Lobed-density error for hydrogenic p orbitals

The statement

One electron in a hydrogenic orbital φ has the density n = |φ|² and the Hartree self-energy

U = ½ ∫∫ n(r) n(r′)/|r − r′| d³r d³r′.

Its Fock exchange energy is −U, because the one-particle density matrix φ(r)φ*(r′) has squared modulus n(r)n(r′). An exchange functional is therefore free of self-interaction on this density if it returns −U. The local spin-density approximation (LSDA) for one fully polarised electron gives

E_x = −C L, with L = ∫ n^(4/3) d³r and C = (3/4)(6/π)^(1/3).

The ratio Q = U/(C L) measures the error: Q = 1 means complete cancellation, and Q > 1 means that LSDA exchange is too weak. Hartree atomic units are used, and m is quantised along z. The result to be derived is

U(2p0) = ½(F0 + 4F2/25), U(2p±1) = ½(F0 + F2/25),
F0 = 93 Z/2⁹, F2 = 45 Z/2⁹,

together with the ratios

Q(1s) = 1.166, Q(2p±1) = 1.133, Q(2p0) = 1.066.

A constant enhancement of LSDA exchange that is right for 1s therefore makes the exchange energy too negative for both p densities, and more so, relative to U, for the two-lobed 2p0.

The nuclear charge can be scaled out. A hydrogenic density obeys n_Z(r) = Z³ n_1(Zr). The substitution x = Zr in each integral gives U_Z = Z U_1 and L_Z = Z L_1, so Q does not depend on Z. Both derivations set Z = 1; for other Z, U and L are multiplied by Z. The densities for Z = 1 are

1s: n = e^(−2r)/π
2p0: n = z² e^(−r)/(32π)
2p±1: n = ρ² e^(−r)/(64π), with ρ² = x² + y².

First derivation: multipoles and spherical coordinates

Step 1, angular part. With μ = cos θ and P2 = (3μ² − 1)/2, both p densities have the form

n = R(r)² [1 + b P2(μ)]/(4π), R² = r² e^(−r)/24,

where b = 2 for 2p0, since 3μ² = 1 + 2P2, and b = −1 for 2p±1, since (3/2)(1 − μ²) = 1 − P2.

Insert the Laplace expansion 1/|r − r′| = Σ_k (r_<^k/r_>^(k+1)) P_k(cos γ), where γ is the angle between r and r′. The addition theorem gives

∫ P_k(cos γ) P_k(μ′) dΩ′ = [4π/(2k+1)] P_k(μ).

Only k = 0 and k = 2 survive. The k = 0 angular factor is 1. The k = 2 factor is b²/(4π)² · (4π/5) · (4π/5) = b²/25. Hence

U = ½(F0 + b² F2/25),
F_k = ∫∫ (r_<^k/r_>^(k+1)) r² R(r)² r′² R(r′)² dr dr′,

which gives the coefficients 4/25 and 1/25.

Step 2, radial part. The integrand is symmetric, so F_k is twice the contribution of r′ < r. For k = 0 the inner integral is the enclosed charge,

∫₀^r r′⁴ e^(−r′)/24 dr′ = 1 − e^(−r) Σ_{j=0}^{4} r^j/j!.

Multiplication by r³ e^(−r)/24 and integration over r give

F0 = (1/12) [6 − Σ_{j=0}^{4} (j+3)!/(j! 2^(j+4))] = 93/2⁹.

For k = 2 the inner integral is

∫₀^r r′⁶ e^(−r′)/24 dr′ = 30 [1 − e^(−r) Σ_{j=0}^{6} r^j/j!],

and the outer weight is r e^(−r)/24. Hence

F2 = (5/2) [1 − Σ_{j=0}^{6} (j+1)/2^(j+2)] = (5/2)(9/2⁸) = 45/2⁹.

With Z restored, U(2p0) = 0.09785 Z and U(2p±1) = 0.09258 Z hartree.

Step 3, LSDA exchange. The radial integral common to both p densities is

G = ∫₀^∞ r^(14/3) e^(−4r/3) dr = Γ(17/3)(3/4)^(17/3).

The exponent 14/3 is the sum of 8/3 from the density and 2 from the volume element. The angular integrals are

∫ |μ|^(8/3) dΩ = 12π/11,
∫ (1 − μ²)^(4/3) dΩ = 2π B(1/2, 7/3),

where B is the beta function. Therefore

L(2p0) = (32π)^(−4/3) (12π/11) G,
L(2p±1) = (64π)^(−4/3) 2π B(1/2, 7/3) G.

Step 4, the 1s reference. The charge enclosed by radius r is 1 − e^(−2r)(1 + 2r + 2r²). Weighting it by the radial density over r gives

U(1s) = ∫₀^∞ 4r e^(−2r) [1 − e^(−2r)(1 + 2r + 2r²)] dr = 1 − 11/16 = 5/16.

The exchange integral is

L(1s) = π^(−4/3) · 4π · 2/(8/3)³ = (27/64) π^(−1/3).

Division of each U by its C L gives the three stated ratios.

Step 4's division of U by C L is plotted for the density of Step 1, with the radial function R held fixed and b varied from −1 (2p±1) to 2 (2p0); the values between these ends only interpolate between the two orbital densities. Q is largest near the spherical case b = 0, where it almost equals the 1s value, and it falls towards both p densities. The fall is larger on the side of the two-lobed 2p0, but Q stays above 1 throughout.

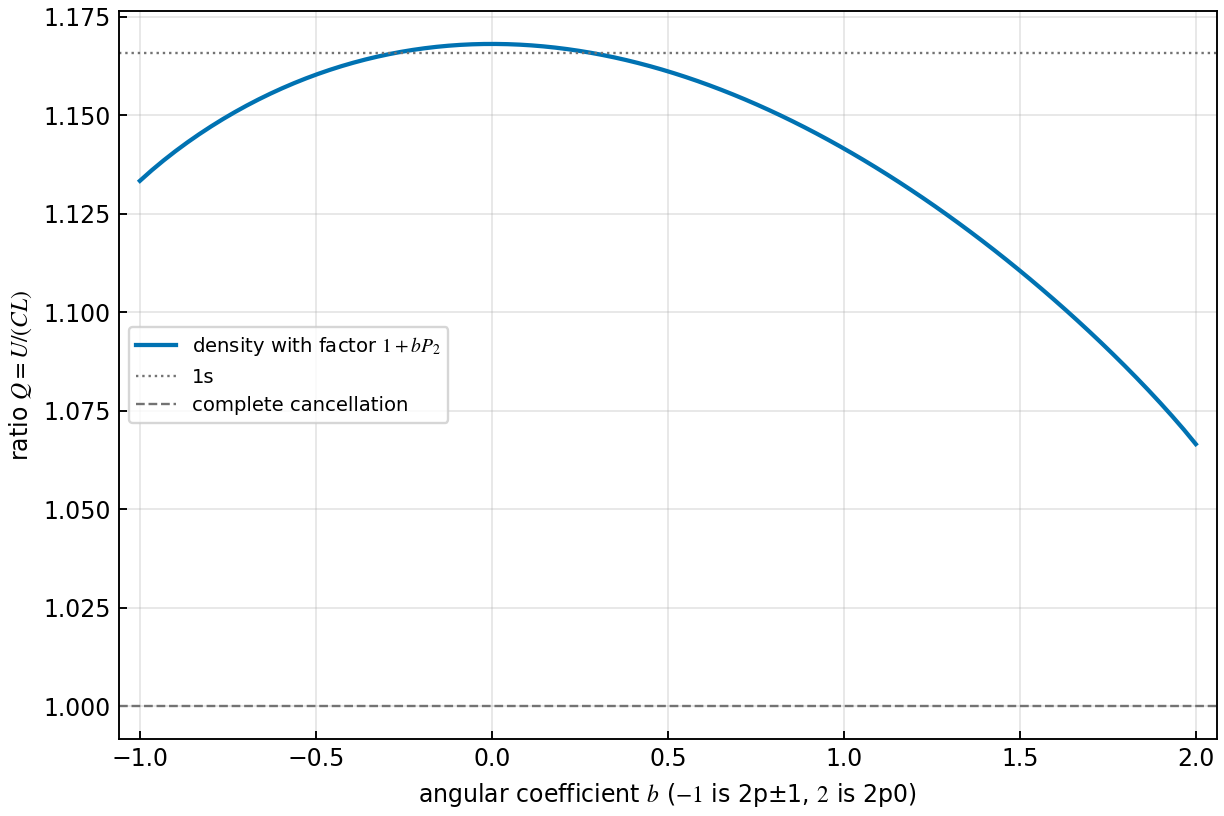

Second derivation: form factors, slices and parabolic coordinates

This route computes U in reciprocal space and L without separating the p densities into radial and angular factors.

Step 1, Hartree energy in reciprocal space. Define n̂(q) = ∫ n(r) e^(−iq·r) d³r. The transform of 1/r is 4π/q², so Parseval's theorem gives

U = ½ ∫ (4π/q²) |n̂(q)|² d³q/(2π)³ = (1/π) ∫₀^∞ ⟨|n̂|²⟩ dq,

where ⟨…⟩ is the mean over directions of q.

Step 2, form factors. Let A = 1 + q². The transform of e^(−r)/(32π) is 1/(4A²). A factor z² in real space becomes −∂²/∂q_z² in reciprocal space, and likewise for x² and y². Differentiation gives

2p0: n̂ = 1/A³ − 6q_z²/A⁴,
2p±1: n̂ = 1/A³ − 3(q_x² + q_y²)/A⁴.

At q = 0 both equal 1, as normalisation requires.

Step 3, directional means. Let ν = q_z/q. The needed means are ⟨ν²⟩ = 1/3, ⟨ν⁴⟩ = 1/5, ⟨1 − ν²⟩ = 2/3 and ⟨(1 − ν²)²⟩ = 8/15. Hence

⟨n̂²⟩ = 1/A⁶ − 4q²/A⁷ + c q⁴/A⁸,

with c = 36/5 for 2p0 and c = 24/5 for 2p±1.

Step 4, the remaining integral. Let K_n = ∫₀^∞ dq/(1 + q²)^n. Then

K_6 = (π/2)(1·3·5·7·9)/(2·4·6·8·10) = 63 π/2⁹.

Beta-function integrals give ∫₀^∞ q²/A⁷ dq = K_6/12 and ∫₀^∞ q⁴/A⁸ dq = K_6/56. So

U(2p0) = (K_6/π)(1 − 1/3 + 9/70) = 501/(5·2¹⁰),
U(2p±1) = (K_6/π)(1 − 1/3 + 3/35) = 237/(5·2⁹).

These are the values of ½(F0 + 4F2/25) and ½(F0 + F2/25), now obtained without any Slater integral.

Step 5, LSDA exchange of 2p0 by plane slices. Put a = 4/3. On a plane of fixed z, ρ dρ = r dr, so

∫ e^(−ar) d²ρ = 2π ∫_{|z|}^∞ r e^(−ar) dr = 2π e^(−a|z|) (|z|/a + 1/a²).

Multiplication by |z|^(8/3) and integration over z give 4π a^(−17/3) [Γ(14/3) + Γ(11/3)]. Since Γ(14/3) = (11/3)Γ(11/3),

L(2p0) = (32π)^(−4/3) (56π/3) Γ(11/3) (3/4)^(17/3).

Step 6, LSDA exchange of 2p±1 in parabolic coordinates. Let ξ = r + z and η = r − z. Then ρ² = ξη, r = (ξ + η)/2 and d³r = ¼(ξ + η) dξ dη dϕ. The integral becomes

L(2p±1) = (64π)^(−4/3) (π/2) ∫₀^∞∫₀^∞ (ξη)^(4/3) (ξ + η) e^(−2(ξ+η)/3) dξ dη.

The two terms of ξ + η contribute equally, and each is a product of two gamma functions:

L(2p±1) = (64π)^(−4/3) π Γ(7/3) Γ(10/3) (3/2)^(17/3).

Both forms of L agree numerically with those of the first derivation.

Step 7, the 1s reference. Here n̂ = (1 + q²/4)^(−2). With q = 2t, U(1s) = (2/π)K_4 = (2/π)(5π/32) = 5/16. The slice formula with a = 8/3 and no factor of z gives L(1s) = π^(−4/3) · 8π/a³ = (27/64)π^(−1/3). The same three ratios follow.

What the ratios imply

Consider a functional that multiplies the LSDA exchange energy density by an enhancement factor f(r). Its exchange energy is E_x ⟨f⟩, where ⟨f⟩ is the average weighted by n^(4/3). It returns −U precisely when ⟨f⟩ = Q for that orbital. A constant f fixed by 1s equals Q(1s). It overshoots the magnitude U by the fraction Q(1s)/Q − 1, which is 2.87 percent for 2p±1 and 9.32 percent for 2p0. For a position-dependent f, being right for 1s fixes the average on the 1s density; overshoot on a p density then requires ⟨f⟩ > Q on that density.

The change from the ring of 2p±1 to the two lobes of 2p0 shows the origin of the difference. It multiplies U by 1.057 but multiplies L by 1.123. L grows by the larger factor, so Q falls. The unscaled LSDA residual U − C L is 0.00610 Z hartree for 2p0 and 0.0109 Z hartree for 2p±1. The self-interaction error thus differs between these two orbitals of the same hydrogenic level.

Hydrogen 2s: a radial node

For hydrogen, Z = 1, the same test can be applied to a spherical density with a node. The 2s density is

n = (2 − r)² e^(−r)/(32π),

which vanishes on the sphere r = 2. Its enclosed charge is 1 − e^(−r)(1 + r + r²/2 + r⁴/8), as differentiation confirms. Hence

U(2s) = (1/8) ∫₀^∞ r(2 − r)² e^(−r) [1 − e^(−r)(1 + r + r²/2 + r⁴/8)] dr = 77/2¹⁰.

The reciprocal-space route gives the same value. Applying 1 + ∂/∂a + ¼∂²/∂a² to a/(a² + q²)² and setting a = 1 yields n̂ = (1 − 3q² + 2q⁴)/(1 + q²)⁴, whose squared integral divided by π is U(2s).

For the exchange integral, split the radial range at the node:

L(2s) = 4π(32π)^(−4/3) (I_in + I_out).

In the inner part put r = 2t. With M the confluent hypergeometric function ₁F₁,

I_in = ∫₀² r²(2 − r)^(8/3) e^(−4r/3) dr = 2^(17/3) B(3, 11/3) M(3; 20/3; −8/3).

In the outer part put r = 2 + t and expand (2 + t)²:

I_out = e^(−8/3) [G + 4Γ(14/3)(3/4)^(14/3) + 4Γ(11/3)(3/4)^(11/3)].

The result is Q(2s) = 1.096, which lies between the values for 2p0 and 2p±1. The constant factor fixed by 1s overshoots here by 6.41 percent of U, or 0.131 eV. A spherical density with a radial node therefore shows the same sign of error as the lobed p densities.

What each route assumes

Both routes assume a single nonrelativistic electron, a fixed point nucleus and prescribed hydrogenic orbitals. The orbitals are not reoptimised with the approximate functional. Both take the fully spin-polarised LSDA exchange formula as given and omit correlation.

The first route assumes that the density is a radial function times 1 + bP2. Its formula for U in terms of F0 and F2 then holds for any normalised radial function for which the integrals converge. The hydrogenic exponential enters when F0, F2 and G are evaluated.

The second route assumes that the density has a Fourier transform to which Parseval's theorem applies. It uses the exponential form from its second step onward, because the form factors are derivatives of the transform of e^(−r). Its slice integral uses axial symmetry and the exponential dependence on r. Its parabolic integral uses the factorisation of ρ² e^(−r) in ξ and η. It needs neither the Laplace expansion nor the Slater integrals.